# Self-duality and critical point of the Baxter–Wu model

**Problem.** Derive the duality relation and the critical temperature of the Baxter–Wu model by two independent methods, and state what each method assumes.

## Conventions and ground states

Spins $s_i=\pm1$ occupy the sites $x\mathbf a_1+y\mathbf a_2$ of a triangular lattice, with $60^\circ$ between $\mathbf a_1$ and $\mathbf a_2$. The lattice is an $L\times L$ torus with $L$ a multiple of 3. It has $N=L^2$ sites and $2N$ elementary triangles $t$, pointing up and down. For $J>0$,

$$H=-J\sum_t\sigma_t,\qquad \sigma_t=s_is_js_k ,$$

where $i,j,k$ are the corners of $t$. Write

$$K=\frac{J}{k_BT},\qquad S=\sinh2K,\qquad Z(K)=\sum_{\{s\}}e^{K\sum_t\sigma_t},\qquad \psi(K)=\lim_{N\to\infty}\frac{\ln Z}{N}.$$

The limit exists by the theorem on the thermodynamic limit for bounded interactions of finite range. To locate the transition we use one further premise.

**Premise U.** On $0<K<\infty$ the function $\psi$ has a single non-analytic point, $K_c$.

The value of $(x-y)\bmod 3$ divides the sites into sublattices A, B and C, and each triangle has one corner on each. A ground state has $\sigma_t=1$ on all triangles. Two triangles with a common edge then have equal spins at their remaining corners, so each sublattice is uniform, with $s_As_Bs_C=1$. There are **four ground states**, of energy $-2NJ$:

$$(s_A,s_B,s_C)=(+,+,+),\ (+,-,-),\ (-,+,-),\ (-,-,+).\tag{1}$$

## Route 1: matching the low- and high-temperature expansions

**Step 1. Low-temperature expansion.** Let $F(s)$ be the set of triangles with $\sigma_t=-1$, and $|F|$ their number. Each of them has the energy $+J$ in place of $-J$. Multiplying two configurations site by site adds their sets modulo 2, so the sets $F$ form a vector space $\mathcal F$ over $\mathbb Z_2$.

Two configurations give the same set when their product is one of the states (1), and different sets otherwise. Each $F$ therefore arises four times, $\dim\mathcal F=N-2$, and

$$Z(K)=4e^{2NK}P(e^{-2K}),\qquad P(z)=\sum_{F\in\mathcal F}z^{|F|}.\tag{2}$$

**Step 2. High-temperature expansion.** Since $\sigma_t=\pm1$,

$$e^{K\sigma_t}=\cosh K\,(1+v\sigma_t),\qquad v=\tanh K .$$

Multiplying out over all triangles gives one term for each set $G$ of triangles. The spin sum of that term is $2^Nv^{|G|}$ if every site belongs to an even number of triangles of $G$, and zero otherwise. Call the space of these even sets $\mathcal G$. Then

$$Z(K)=2^N(\cosh K)^{2N}Q(v),\qquad Q(v)=\sum_{G\in\mathcal G}v^{|G|}.\tag{3}$$

**Step 3. Comparison of the two spaces.** The product of $\sigma_t$ over the six triangles around a site contains the central spin six times and each neighbour twice, so it equals 1. Every site thus belongs to an even number of triangles of $F$, which means $\mathcal F\subset\mathcal G$.

Let $D$ be the $2N\times N$ incidence matrix of triangles and sites, taken modulo 2. Its image is $\mathcal F$, so its rank is $N-2$. The kernel of its transpose is $\mathcal G$, so

$$\dim\mathcal G=2N-(N-2)=N+2 .$$

Hence $\mathcal G$ consists of $2^4=16$ cosets $G_0+\mathcal F$.

**Step 4. Bound on each coset.** Define the dual coupling by

$$e^{-2K^*}=\tanh K .\tag{4}$$

For a given coset put $\eta_t=-1$ on $G_0$ and $\eta_t=+1$ elsewhere. Then $\eta_t\sigma_t=-1$ on the set $G_0+F(s)$, and the argument of Step 1 gives

$$Z_\eta\equiv\sum_{\{s\}}e^{K^*\sum_t\eta_t\sigma_t}=4e^{2NK^*}\sum_{G\in G_0+\mathcal F}v^{|G|}.$$

Expanding the same quantity as in Step 2 gives

$$Z_\eta=2^N(\cosh K^*)^{2N}\sum_{G\in\mathcal G}(\tanh K^*)^{|G|}\prod_{t\in G}\eta_t\le Z(K^*),$$

because $\tanh K^*>0$ and each product of signs is at most 1. By (2), $Z(K^*)=4e^{2NK^*}P(v)$. Each coset therefore contributes to $Q(v)$ a positive amount no greater than $P(v)$, and the coset $\mathcal F$ itself contributes $P(v)$:

$$P(v)\le Q(v)\le16\,P(v).$$

**Step 5. Duality.** Divide (3) at $K$ by (2) at $K^*$. With $e^{-2NK^*}=v^N$ and $2\cosh^2K\tanh K=S$, the quotient is $S^NQ/(4P)$. Thus

$$\frac14\le\frac{Z(K)}{S^NZ(K^*)}\le4 .\tag{5}$$

Take the logarithm, divide by $N$ and let $N\to\infty$. Together with $\sinh2K^*=\tfrac12(v^{-1}-v)=1/S$, this gives

$$\boxed{\psi(K)=\psi(K^*)+\ln\sinh2K,\qquad \sinh2K\,\sinh2K^*=1.}\tag{6}$$

**Step 6. Critical point.** The map $K\mapsto K^*$ is analytic, decreasing and its own inverse, and $\ln\sinh2K$ is analytic for $K>0$. By (6), a singularity of $\psi$ at $K$ implies one at $K^*$. Premise U then requires $K_c^*=K_c$. With $z=e^{-2K_c}$, equation (4) becomes

$$z=\frac{1-z}{1+z},\qquad z^2+2z-1=0 .$$

The positive root is $z=\sqrt2-1$, so $K_c=\tfrac12\ln(1+\sqrt2)$.

## Route 2: decimation and a colour symmetry

**Step 1. Sum over one sublattice.** The A and B sites form a honeycomb lattice, and each of the $M=N/3$ sites of C is the centre of one hexagon. Put $\mu_e=s_as_b$ on each honeycomb edge $e=(a,b)$. No triangle contains two C sites, so the C spins can be summed independently. Each gives the factor

$$2\cosh\Big(K\sum_{e\in\text{hexagon}}\mu_e\Big).$$

The product of the six $\mu_e$ around a hexagon is 1, so their sum is $\pm6$ or $\pm2$. Since $\cosh6K=\cosh2K\,(1+4S^2)$, the factor and the constraint combine into one weight,

$$w=2\cosh2K\,\big(\delta_{\rm even}+4S^2\,\delta_{\rm equal}\big).\tag{7}$$

Here $\delta_{\rm even}=1$ if the product of the six variables is $+1$, and $\delta_{\rm equal}=1$ if all six are equal. Each is zero otherwise.

**Step 2. Edge variables as the summation variables.** Define

$$V(K)=\sum_{\{\mu\}}\prod_{\text{hexagons}}w .$$

The configurations of nonzero weight fall into four classes, labelled by the products of $\mu_e$ along the two cycles of the torus. In the class $(+,+)$ each configuration comes from two configurations of the A and B spins, so this class contributes $Z/2$.

The other three classes follow from it by reversing $\mu_e$ on the edges crossed by one or two closed lines around the torus. Each line can be drawn with $2L/3$ steps between neighbouring C sites, each step crossing one edge. An edge lies in two triangles, so its reversal changes $\sum_t\sigma_t$ by at most four. Each class therefore lies within a factor $e^{\pm16KL/3}$ of $Z/2$, and

$$\lim_{N\to\infty}\frac{\ln V}{N}=\psi(K).$$

**Step 3. Colourings.** Assign $\mu_e$ to the bond joining the two C sites whose hexagons share $e$. These sites and bonds form a triangular lattice. Multiply out the product of the weights (7), colouring a site black where $\delta_{\rm equal}$ is chosen and white where $\delta_{\rm even}$ is chosen. For a given colouring, let

- $n_b$ and $n_w$ be the numbers of black and white sites;
- $c_b$ and $c_w$ be the numbers of black and white connected clusters;
- $E_w$ be the number of white–white bonds, and $\ell$ the number of black–white bonds.

**Step 4. Count the allowed $\mu$ for one colouring.** All bonds touching a black cluster carry one common value, which gives a factor 2 per black cluster.

A white cluster with $n$ sites and $E$ internal bonds imposes $n$ parity conditions. In their product the internal bonds cancel, leaving the condition that the bonds out of the cluster have product $+1$.

This last condition is already met. The boundary of the cluster consists of closed loops through the centres of the triangles of the C lattice. A loop visits up and down triangles alternately, so it crosses an even number of bonds. These bonds all touch the same black cluster, so they carry the same value and their product is $+1$.

Now choose a spanning tree of the white cluster. The $E-n+1$ internal bonds outside the tree are free. The parity conditions then fix the tree bonds, working inward from the leaves, and the condition at the last site follows from the product rule just proved. The cluster contributes $2^{E-n+1}$.

Counting bond ends at white sites gives $6n_w=2E_w+\ell$. The number of allowed configurations is therefore

$$2^{\,c_b+c_w+E_w-n_w}=4^{\,n_w}\,2^{\,c_b+c_w-\ell/2}.$$

**Step 5. The symmetric form.** Multiply this count by $(2\cosh2K)^M(4S^2)^{n_b}$ and sum over colourings. Using $n_b+n_w=M$ and $8S\cosh2K=4\sinh4K$, we find

$$V=(4\sinh4K)^M\,Y(S),\qquad Y(S)=\sum_{\text{colourings}}2^{\,c_b+c_w-\ell/2}\,S^{\,n_b-n_w}.\tag{8}$$

Exchanging black and white preserves $c_b+c_w$ and $\ell$ and reverses $n_b-n_w$. Hence $Y(S)=Y(1/S)$. With $h=\ln S$ and $g(h)=\lim N^{-1}\ln Y$,

$$\psi(K)=\tfrac13\ln(4\sinh4K)+g(h),\qquad g(h)=g(-h).\tag{9}$$

**Step 6. Duality and critical point.** Define $K^*$ by $\sinh2K^*=1/S$, which reverses $h$. Then

$$e^{-2K^*}=\sqrt{1+S^{-2}}-S^{-1}=\frac{\cosh2K-1}{\sinh2K}=\tanh K,$$

in agreement with (4). Furthermore,

$$\frac{\sinh4K}{\sinh4K^*}=\frac{2S\sqrt{1+S^2}}{2S^{-2}\sqrt{1+S^2}}=S^3 .$$

Equation (8) thus gives $V(K)=S^NV(K^*)$ at each $L$, and (6) follows in the limit. Because $g$ is even, its singularities at nonzero $h$ come in pairs $\pm h$. Premise U places the singularity at $h=0$, that is, at $\sinh2K_c=1$.

## Result and finite-size check

Both routes give

$$\boxed{\sinh2K_c=1,\qquad \frac{k_BT_c}{J}=\frac{2}{\ln(1+\sqrt2)}.}$$

Numerically, $K_c$ = 0.44069 and $k_BT_c/J$ = 2.269. A model with an assumed coupling $J$ = 20 meV has $T_c$ = 527 K.

For a check take $L=3$ and $K$ = 0.3, so that $K^*$ = 0.6167. Summing over the $2^9$ spin configurations gives $Z(K)/[S^9Z(K^*)]$ = 0.382, within the bounds (5).

The ratio $Z(K)/[S^9Z(K^*)]$, plotted against $K$ for this $L=3$ torus, rises from the lower bound $1/4$ at weak coupling to the upper bound 4 at strong coupling, so neither bound in (5) can be tightened. It passes through 1 at the self-dual point $K_c$ = 0.44069, where $K^*=K$ and $S=1$.

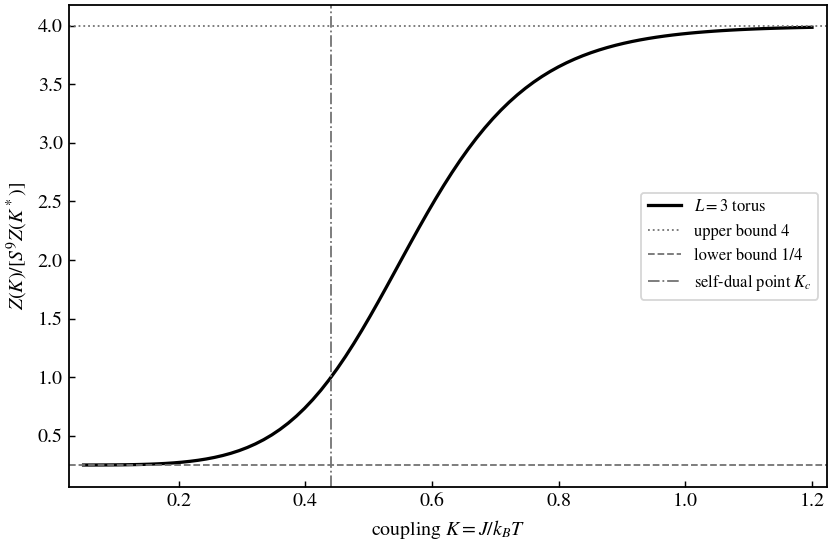

On this torus the C lattice has three sites, each pair joined by three bonds. The two uniform colourings have one cluster and $\ell=0$. The six mixed colourings have two clusters and $\ell=6$. Therefore

$$Y=2(S^3+S^{-3})+\tfrac32(S+S^{-1}),$$

and (8) gives $V$ = 2548.4. The direct sum of the weights (7) over the nine edge variables gives 2548.4.

## What each route assumes

**Common premises.** Both routes take zero field, one coupling $J>0$ on all triangles, a torus with $L$ a multiple of 3, and the existence of $\psi$. These suffice for the duality (6).

**Route 1** uses three further properties:

- Six triangles meet at each site and each neighbour lies in two of them, which gives $\mathcal F\subset\mathcal G$.
- There are four ground states, which fixes the rank of $D$ and the number of cosets.
- The high-temperature terms are positive, which bounds the cosets.

The sums $P$ and $Q$ are polynomials, so no convergence of a series is assumed.

**Route 2** uses neither expansion nor the number of ground states. It rests on these properties:

- The C spins do not interact with one another.
- An even hexagon has two possible values of $|\sum\mu_e|$, which gives the two-term weight (7).
- The C lattice is triangular, which makes the boundary loops even and gives $6n_w=2E_w+\ell$.
- The boundary classes change the logarithm of the partition function by at most a term of order $L$.

**Location of the transition.** Both routes need Premise U to identify the self-dual point with $K_c$. Relation (6) by itself would also allow no singularity, or pairs of singularities at $K$ and $K^*$.

**Exponents.** The evenness of $g$ allows a singular term $|h|^{2-\alpha}$ with any specific-heat exponent $\alpha$, so duality does not fix $\alpha$. We take from the Baxter–Wu solution of the model, as a known theorem, both Premise U and the value $\alpha=2/3$. With the hyperscaling relation in two dimensions, $2-\alpha=2\nu$, as a further premise, the correlation-length exponent $\nu$ follows:

$$\alpha=\nu=\tfrac23 .$$

Since $\alpha<1$, the derivative $g'$ is continuous, and evenness gives $g'(0)=0$. By (9), the critical energy per site is

$$u_c=-J\psi'(K_c)=-\tfrac43J\coth4K_c=-\sqrt2\,J .$$

**Transfer to an ordered adlayer.** As a model of an adlayer that doubles the period of its substrate along both lattice vectors, take a lattice gas on a triangular net whose ordered states have the occupations

$$n(x,y)=\tfrac14\big[1+\phi_1(-1)^x+\phi_2(-1)^y+\phi_3(-1)^{x+y}\big],$$

with $\phi_i=\pm1$ and $\phi_1\phi_2\phi_3=1$. The four triples $(\phi_1,\phi_2,\phi_3)$ are those of (1). Translations reverse two of the $\phi_i$, and rotations and mirrors permute them. In the spin model, flipping two sublattices and applying lattice symmetries act on $(s_A,s_B,s_C)$ in the same way.

Suppose that the transition of this lattice gas is continuous, and that its leading exponents are fixed by the dimension and the symmetry of the order parameter (the universality hypothesis). The model adlayer then has $\alpha=\nu=2/3$. Its transition temperature does not follow from either route, because both use the three-spin form of $H$.